# How far does the acid go? A finite front for power-law diffusivity

**Student:** An electron beam writes a narrow line of acid, and the bake makes the acid diffuse. Diffusion gives a Gaussian, and a Gaussian has no edge. Why should this latent image have one?

**Lecturer:** The Gaussian belongs to a constant diffusivity. Here the acid plasticises the resist, so the diffusivity depends on the local acid concentration $h$. These are the premises:

1. The line is straight and uniform along its length and through the film depth. No acid passes the film's top or bottom surface. So $h$ depends on the lateral distance $x$ and the bake time $t$ alone.
2. Acid is neither created nor lost during the bake.
3. The flux follows Fick's law with a power-law diffusivity,
$$J=-D(h)\,\frac{\partial h}{\partial x},\qquad D(h)=D_0\left(\frac{h}{h_0}\right)^n,\qquad n>0 .$$
Here $D_0$ is the diffusivity at the reference concentration $h_0$, and acid-free resist has $D=0$.
4. At $t=0$ all acid sits on the plane $x=0$, with an amount $Q>0$ per unit area of that plane. The resist extends without limit on both sides.

Conservation between any two fixed positions $a<b$ then reads
$$\frac{d}{dt}\int_a^b h\,dx=J(a,t)-J(b,t),\qquad \int_{-\infty}^{\infty}h\,dx=Q .$$
For $t>0$ we take $h$ and $J$ to be continuous. Where $h$ is smooth, the first relation is equivalent to
$$\frac{\partial h}{\partial t}=\frac{\partial}{\partial x}\left[D_0\left(\frac{h}{h_0}\right)^n\frac{\partial h}{\partial x}\right].$$

## The profile keeps its shape

**Student:** Now you'll guess that the profile keeps its shape while it spreads. I don't accept guesses.

**Lecturer:** Then let's prove it. Take a solution $h(x,t)$ and any $\lambda>0$, and define
$$h_\lambda(x,t)=\lambda\,h(\lambda x,\lambda^{n+2}t).$$
The time derivative gains a factor $\lambda\cdot\lambda^{n+2}=\lambda^{n+3}$. The diffusion term contains $n+1$ powers of $h$ and two derivatives in $x$, so it gains $\lambda^{n+1}\cdot\lambda^2=\lambda^{n+3}$. The equation still holds. The total amount is still $Q$, because the prefactor $\lambda$ cancels the change of variable in the integral. The initial acid still sits at $x=0$.

**Student:** So you have many solutions, one for each $\lambda$.

**Lecturer:** They are all the same one. Our equation is the porous-medium equation, and its uniqueness theorem says that a point source of given finite amount has one nonnegative weak solution. Hence $h_\lambda=h$ for every $\lambda$. Choose $\lambda=t^{-1/(n+2)}$:
$$h(x,t)=t^{-\beta}g(\eta),\qquad \eta=x\,t^{-\beta},\qquad \beta=\frac{1}{n+2},$$
with $g(\eta)=h(\eta,1)$, where the argument 1 stands for one unit of time. The mirror image $h(-x,t)$ solves the same problem, so uniqueness also makes $h$ even in $x$. Then $J$ is odd, and $J(0,t)=0$.

## The flux follows from conservation

**Student:** You still have a nonlinear second-order equation to solve.

**Lecturer:** Counting acid removes one order. The amount between 0 and a fixed $x>0$ is
$$\int_0^x h\,dx'=\int_0^{x t^{-\beta}}g(\eta)\,d\eta .$$
Its time derivative comes from the upper limit:
$$\frac{d}{dt}\int_0^x h\,dx'=-\beta x\,t^{-\beta-1}g(xt^{-\beta})=-\frac{\beta x}{t}\,h(x,t).$$
By conservation this equals $J(0,t)-J(x,t)=-J(x,t)$. Therefore
$$J(x,t)=\frac{x\,h(x,t)}{(n+2)\,t}.$$

Insert Fick's law. Where $h>0$, divide by $h$:
$$\frac{D_0}{h_0^n}\,h^{n-1}\frac{\partial h}{\partial x}=-\frac{x}{(n+2)t}.$$
Since $h^{n-1}\,\partial h/\partial x=\frac1n\,\partial(h^n)/\partial x$,
$$\frac{\partial (h^n)}{\partial x}=-\frac{n h_0^n}{(n+2)D_0t}\,x .$$

**Student:** That holds where $h>0$. Couldn't the acid vanish somewhere and reappear further out?

**Lecturer:** No. For $x>0$ the right-hand side is negative, so $h^n$ falls wherever it is positive. A continuous $h$ that has reached zero would have to rise to reappear. Nor can $h(0,t)$ be zero, because then $h$ would vanish everywhere, against $Q>0$. So the acid occupies one interval around $x=0$. Integrating, and calling the point where $h$ reaches zero $x_f$, we get
$$h^n=\frac{n h_0^n}{2(n+2)D_0t}\left(x_f^2-x^2\right)\quad\text{for }|x|<x_f,\qquad h=0\quad\text{for }|x|\ge x_f .$$

**Student:** And my Gaussian?

**Lecturer:** Set $n=0$ in the equation we got on dividing by $h$. It becomes $\partial(\ln h)/\partial x=-x/(2D_0t)$, so $h\propto e^{-x^2/(4D_0t)}$, which has no zero. For $n>0$ a power of $h$ takes the place of the logarithm, and a falling parabola reaches zero at a finite distance.

## The amount of acid fixes the front

**Student:** You've named $x_f$, but you haven't found it.

**Lecturer:** The total amount determines it. With $x=x_fu$,
$$Q=\left[\frac{n h_0^n}{2(n+2)D_0t}\right]^{1/n}x_f^{\,1+2/n}\,B_n,\qquad B_n=\int_{-1}^{1}(1-u^2)^{1/n}du .$$
The substitution $v=u^2$ turns $B_n$ into a beta function:
$$B_n=\int_0^1 v^{-1/2}(1-v)^{1/n}dv=\frac{\sqrt{\pi}\;\Gamma\!\left(1+\frac1n\right)}{\Gamma\!\left(\frac32+\frac1n\right)} .$$
Raise the equation for $Q$ to the power $n$ and solve for $x_f$:
$$\boxed{x_f(t)=\left[\frac{2(n+2)}{n\,B_n^{\,n}}\;D_0\left(\frac{Q}{h_0}\right)^n t\right]^{1/(n+2)}}$$

The peak lies at $x=0$. There the bracket in the equation for $Q$, multiplied by $x_f^2$ inside it, is $h^n(0,t)$. So that equation says $Q=B_n\,x_f\,h(0,t)$, or
$$\boxed{h(0,t)=\frac{Q}{B_n\,x_f(t)}\propto t^{-1/(n+2)}}$$

**Student:** I object to the edge itself. The diffusivity is zero there. How can the front advance?

**Lecturer:** Look at the mean acid velocity, $J/h$, rather than at $D$. Just inside the front it is
$$\frac{J}{h}=-\frac{D}{h}\frac{\partial h}{\partial x}=\frac{x}{(n+2)t}\;\longrightarrow\;\frac{x_f}{(n+2)t}.$$
As $D$ falls to zero, the relative gradient $|\partial h/\partial x|/h$ grows so that the product stays finite. Differentiating $x_f\propto t^{1/(n+2)}$ gives
$$\frac{dx_f}{dt}=\frac{x_f}{(n+2)t},$$
the same velocity. The front moves with the acid just behind it. The flux $J=xh/[(n+2)t]$ goes to zero there with $h$, so it joins the zero flux outside and no acid is lost at the edge.

**Student:** Then "sharp" doesn't mean that the concentration jumps?

**Lecturer:** Right. The concentration is continuous. "Sharp" means that there is a definite position beyond which $h=0$.

## The electron-beam line with $n=1$

**Student:** Give me the case where the diffusivity is proportional to the acid concentration.

**Lecturer:** For $n=1$, $B_1=\int_{-1}^1(1-u^2)\,du=\frac43$. The prefactor in the bracket is $6/(4/3)=\frac92$, so
$$x_f=\left(\frac{9D_0Qt}{2h_0}\right)^{1/3},\qquad h(x,t)=\frac{3Q}{4x_f}\left(1-\frac{x^2}{x_f^2}\right)\quad\text{for }|x|<x_f .$$

Take a model resist film 40 nm thick, in which the beam has released 40 acid molecules per nanometre of line length. Spread over the film depth, this is
$$Q=\frac{\text{acid per line length}}{\text{film thickness}},$$
which gives 1 nm⁻². The bake lasts 60 s. We assume $D_0=$ 1 nm²/s at an assumed reference concentration $h_0=$ 0.1 nm⁻³. The results are those of this model:

| Quantity | Formula | Value |
|---|---|---|
| Front position | $x_f=(9D_0Qt/2h_0)^{1/3}$ | 13.9 nm |
| Full width of the acid zone | $2x_f$ | 27.8 nm |
| Peak concentration | $3Q/(4x_f)$ | 0.0539 nm⁻³ |
| Front speed at the end of the bake | $x_f/(3t)$ | 0.0774 nm/s |

**Student:** And if I bake twice as long?

**Lecturer:** The front position is multiplied by $2^{1/3}=$ 1.26, which puts it at 17.5 nm. The peak is divided by the same factor and falls to 0.0427 nm⁻³.

Compared with the Gaussian that a constant diffusivity $D_0$ would give, the profile for $n=1$ is higher at the centre and ends at a definite edge. Both are plotted after 60 s of bake, with $Q=$ 1 nm⁻², $D_0=$ 1 nm²/s and, for $n=1$, $h_0=$ 0.1 nm⁻³. The parabola reaches zero 13.9 nm from the line, while the Gaussian's tails continue beyond that point.

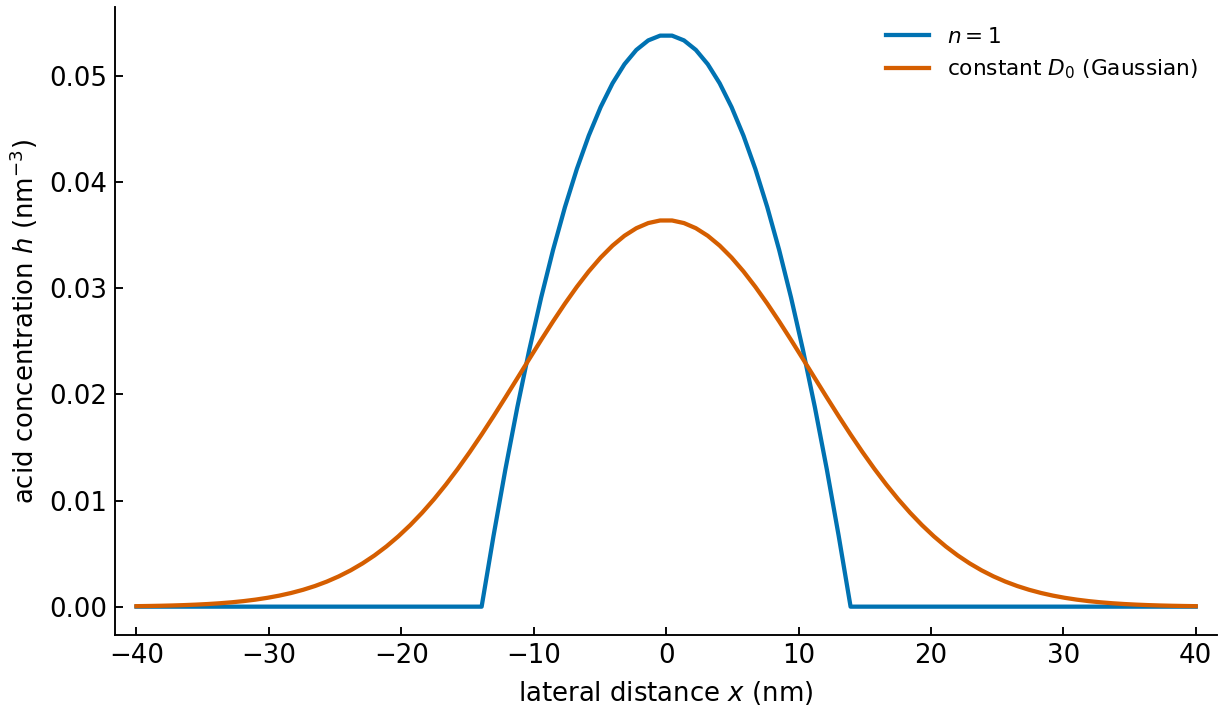

